# Finite-length extrapolation in the direct method: the grey model

In the direct method a heat current is imposed on a simulated crystal and the temperature gradient is read off. The conductivity found this way depends on the length of the cell. This page derives that dependence for a grey phonon gas, meaning one in which all carriers share one speed and one bulk mean free path. The result is a straight line in a plot of $1/\kappa$ against $1/L$:

$$\frac{1}{\kappa(L)}=\frac{1}{\kappa_\infty}+\frac{3b}{c\,v\,L}.$$

The number $b$ depends on which length is called $L$. It is 2 for the source-sink distance and 4 for the full periodic cell length.

## Geometry and symbols

The periodic cell has length $L_z$ along $z$ and cross-section $A$. Heat enters at power $P$ in a thin slab at $z=0$ and leaves at the same power in a thin slab at $z=L_z/2$. The slab thickness is not counted in any length. The source-sink distance is therefore

$$d=\frac{L_z}{2}.$$

Because of the periodic boundary, heat can leave the source to the right or to the left. The two routes are equivalent by symmetry, so each carries half the power, and the flux has magnitude

$$q=\frac{1}{2}\,\frac{P}{A}.$$

We look at the route $0<z<d$, where heat flows towards positive $z$. With $G=dT/dz<0$, the conductivity of the finite cell is defined by $q=-\kappa G$.

| Symbol | Meaning |
|---|---|
| $c$ | heat capacity per volume |
| $v$ | carrier speed |
| $\Lambda_\infty$ | mean free path in the infinite crystal |
| $\Lambda_R$ | mean free path set by the reservoirs |
| $\Lambda$ | mean free path with both kinds of scattering |
| $\mu$ | cosine of the angle between the carrier's direction and $z$ |

## Premises

1. **Grey, isotropic gas.** All carriers have the same $v$ and $\Lambda_\infty$, and their directions are distributed evenly over the sphere.
2. **Constant properties.** $c$, $v$ and $\Lambda_\infty$ depend neither on $L_z$ nor on position within the temperature range of the cell.
3. **Linear profile.** $T(z)$ is linear between source and sink.
4. **Loss of memory.** After a scattering event a carrier moves off in a random direction, with the energy that belongs to the temperature at the place of the event.
5. **Independent events.** Bulk and reservoir scattering act independently, each with a constant probability per unit path length, $1/\Lambda_\infty$ and $1/\Lambda_R$.
6. **One reservoir path.** $\Lambda_R$ has the same value for all directions, namely the value for carriers that move along $z$.

Premises 5 and 6 replace the two localized reservoirs by a uniform scattering process. They make the final law a straight line, and premise 6 fixes $b$.

## Step 1: flux for a given mean free path

Take a carrier that crosses the plane $z$ with direction cosine $\mu$. Its last scattering event lies a path length $s$ behind it, at the position $z-\mu s$. For a constant event probability per length, $s$ has the distribution $e^{-s/\Lambda}/\Lambda$, whose mean is $\Lambda$. Since $T$ is linear, the average starting temperature needs the mean of $s$ and no higher moment:

$$\int_0^\infty \left[T(z)-G\mu s\right]\frac{e^{-s/\Lambda}}{\Lambda}\,ds=T(z)-G\mu\Lambda .$$

With constant $c$, the energy density of the carriers is $cT$ up to a constant. That constant is the same for all directions and drops out of the flux, because $\int_{-1}^{1}\mu\,d\mu=0$. The fraction of carriers with cosine between $\mu$ and $\mu+d\mu$ is $d\mu/2$, and they move along $z$ at speed $v\mu$. Hence

$$q=\frac{cv}{2}\int_{-1}^{1}\mu\left[T(z)-G\mu\Lambda\right]d\mu .$$

The first term is odd in $\mu$ and vanishes. The second contains $\int_{-1}^{1}\mu^2d\mu=2/3$, so

$$q=-\frac{1}{3}\,c\,v\,\Lambda\,G,\qquad \kappa=\frac{1}{3}\,c\,v\,\Lambda .$$

In an infinite crystal $\Lambda=\Lambda_\infty$, which gives $\kappa_\infty=cv\Lambda_\infty/3$.

## Step 2: the reservoir path

To find $\Lambda_R$, switch off bulk scattering and consider carriers moving along $z$, half of them to the right and half to the left.

At the plane $z$, right-movers started at the source, a distance $z$ away. Left-movers started at the sink, a distance $d-z$ away. Their net flux is

$$q_\text{beam}=\frac{cv}{2}\left[T(0)-T(d)\right]=-\frac{cv}{2}\,G\,d .$$

If instead both groups had started a common distance $\Lambda_R$ from the plane, the net flux would be

$$q_\text{beam}=\frac{cv}{2}\left[T(z-\Lambda_R)-T(z+\Lambda_R)\right]=-cv\,G\,\Lambda_R .$$

The two agree when

$$\Lambda_R=\frac{d}{2}=\frac{L_z}{4}.$$

The position $z$ has dropped out: a plane close to the source has a short flight on one side and a long one on the other, and their mean is $d/2$ at each plane. Premise 6 now assigns this length to all directions.

## Step 3: adding the two kinds of scattering

By premise 5, the probability of travelling a path $s$ without any event is the product of two survival probabilities. The mean free path is the integral of the survival probability:

$$\Lambda=\int_0^\infty e^{-s/\Lambda_\infty}e^{-s/\Lambda_R}\,ds=\left(\frac{1}{\Lambda_\infty}+\frac{1}{\Lambda_R}\right)^{-1}.$$

This is Matthiessen's rule: inverse mean free paths add. Inserting $\Lambda_R$ gives

$$\frac{1}{\Lambda}=\frac{1}{\Lambda_\infty}+\frac{2}{d}=\frac{1}{\Lambda_\infty}+\frac{4}{L_z}.$$

## Step 4: the extrapolation law

From Step 1, $1/\kappa=3/(cv\Lambda)$. Multiplying the last equation by $3/(cv)$ yields

$$\boxed{\;\frac{1}{\kappa}=\frac{1}{\kappa_\infty}+\frac{3b}{c\,v\,L}\;}$$

| Length used as $L$ | $b$ | Slope against $1/L$ |
|---|---|---|
| source-sink distance $d$ | 2 | $6/(cv)$ |
| periodic cell length $L_z$ | 4 | $12/(cv)$ |

The form with $L_z$ and $b=4$ is the Schelling-Phillpot-Keblinski form. Both rows describe the same line, since $2/d=4/L_z$.

## What can be read from the line

**Intercept.** As $1/L\to0$ the second term vanishes, and the intercept is $1/\kappa_\infty$. Neither $b$, $c$ nor $v$ is needed to obtain $\kappa_\infty$.

**Slope.** Call the intercept $B$ and the slope $S$. Then

$$v=\frac{3b}{cS},\qquad \Lambda_\infty=\frac{3\kappa_\infty}{cv}=\frac{S}{bB}.$$

These two do need $b$. If you plot against $1/L_z$ but insert $b=2$, you get half the speed and twice the mean free path that $b=4$ gives, while $\kappa_\infty$ stays the same.

**Two cells.** Multiplying the law by $L$ gives $L/\kappa=L/\kappa_\infty+3b/(cv)$. Subtracting this relation for two lengths removes the last term:

$$\kappa_\infty=\frac{L_2-L_1}{L_2/\kappa_2-L_1/\kappa_1}.$$

**Required length.** Dividing the law by $1/\kappa_\infty$ gives $\kappa/\kappa_\infty=1/(1+b\Lambda_\infty/L)$. To reach a fraction $f$ of the bulk value, the cell must have

$$L=\frac{f}{1-f}\,b\,\Lambda_\infty .$$

For $f=9/10$ and $L=L_z$ this is $36\,\Lambda_\infty$.

## Reservoir path that depends on direction

A carrier at an angle to $z$ has to travel farther to cover the same distance along $z$. If we drop premise 6 and keep the others, the reservoir path becomes $d/(2|\mu|)$. The integral of Step 1 then contains a path that depends on direction:

$$\kappa_\text{dir}=cv\int_0^1\frac{\mu^2\,d\mu}{1/\Lambda_\infty+2\mu/d}
=3\kappa_\infty\int_0^1\frac{\mu^2\,d\mu}{1+w\mu},\qquad w=\frac{2\Lambda_\infty}{d}.$$

**Long cells.** For small $w$, expand $1/(1+w\mu)\approx1-w\mu$. The integral gives $\kappa_\text{dir}\approx\kappa_\infty(1-3w/4)$, so to first order

$$\frac{1}{\kappa_\text{dir}}\approx\frac{1}{\kappa_\infty}\left(1+\frac{3}{2}\frac{\Lambda_\infty}{d}\right).$$

This corresponds to $b=3/2$ for $d$, or $b=3$ for $L_z$.

**Short cells.** For large $w$ the integrand tends to $\mu/w$, and $\kappa_\text{dir}\to 3\kappa_\infty/(2w)=cvd/4$. This corresponds to $b=4/3$ for $d$. The same value follows from direct exchange between two reservoirs that differ by $\Delta T$ and emit evenly into all directions:

$$q=\frac{cv\,\Delta T}{2}\int_0^1\mu\,d\mu=\frac{cv\,\Delta T}{4},$$

which is $cvd/4$ times the gradient magnitude $\Delta T/d$. The boxed law with $b=2$ gives $cvd/6$ in this limit, two thirds of that value.

Two consequences follow. The limit of $1/\kappa$ for $1/L\to0$ is $1/\kappa_\infty$ with or without premise 6. The slope is less robust: in long cells, the direction-resolved model turns a given slope into a speed that is $3/4$ of the speed obtained with premise 6.

## Fitting the line

With more than two cells, write $x_i=1/L_i$ and $y_i=1/\kappa_i$ and give all points equal weight. We minimize

$$Q=\sum_i\left(y_i-B-Sx_i\right)^2 .$$

Setting $\partial Q/\partial B=0$ gives $B=\bar y-S\bar x$, where bars denote means over the cells. With this $B$ inserted, $Q=\sum_i[(y_i-\bar y)-S(x_i-\bar x)]^2$, and $dQ/dS=0$ gives

$$S=\frac{\sum_i(x_i-\bar x)(y_i-\bar y)}{\sum_i(x_i-\bar x)^2}.$$

$Q$ is a sum of squares and quadratic in $B$ and $S$, so this stationary point is its minimum. It is unique if at least two lengths differ.

## Illustration: a model crystal with the diamond structure at 1000 K

The example is a model crystal with the diamond structure, simulated with classical dynamics at a mean temperature of 1000 K. The gradients below are made-up readings, so the results belong to this model and are not properties of real diamond.

**Inputs.** The assumed lattice parameter is $a=$ 3.6 Å. The cross-section is a square with a side of 6 lattice parameters, which gives $A=$ 4.67 nm². The source power is 6 eV/ps. Half of it flows each way, so the flux is $q=$ 1.03 × 10¹¹ W/m².

**Heat capacity.** The cubic cell of the diamond structure holds 8 atoms. We assume harmonic vibrations, for which classical equipartition gives $3k_B$ per atom. Thus

$$c=\frac{24\,k_B}{a^3},$$

which is 7.10 × 10⁶ J/(m³ K).

**Readings and fit.** Each conductivity is $\kappa=q/|G|$. The last column is the fitted line, evaluated at the same length.

| $L_z$ (nm) | $\lvert G\rvert$ (K/nm) | $\kappa$ (W/(m K)) | fitted $\kappa$ (W/(m K)) |
|---|---|---|---|
| 100 | 0.476 | 216 | 217 |
| 200 | 0.401 | 257 | 255 |
| 400 | 0.370 | 278 | 280 |

The line reproduces each reading to within 1 percent. In the longest cell the temperature drop between source and sink is $|G|L_z/2=$ 74.0 K, which is 7.40 percent of the mean temperature. Premise 2 is applied over this range.

**Intercept.** The fit gives $B=$ 0.00323 m K/W, so

$\kappa_\infty=1/B=$ 310 W/(m K).

The longest cell lies 10.1 percent below this value.

The plot below shows $1/\kappa$ against $1/L_z$ for the three readings and the fitted line, at a mean temperature of 1000 K and a source power of 6 eV/ps. The readings lie close to the line, which falls towards longer cells and reaches the intercept $1/\kappa_\infty$ at $1/L_z=0$.

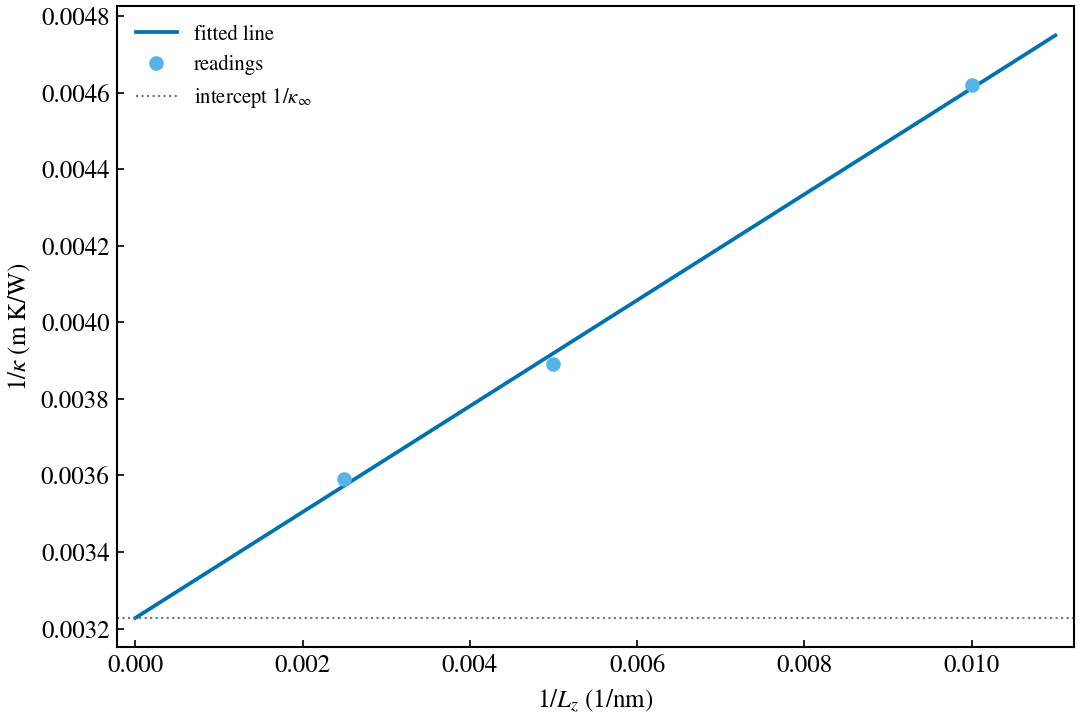

**Slope.** The fit gives $S=$ 1.38 × 10⁻¹⁰ m² K/W. The plotted length is $L_z$, so $b=4$:

- $v=12/(cS)=$ 12.2 km/s
- $\Lambda_\infty=S/(4B)=$ 10.7 nm

**Required length.** A cell that reaches nine tenths of $\kappa_\infty$ must have $L_z=36\,\Lambda_\infty=$ 386 nm. Its source-sink distance is half of that, 193 nm.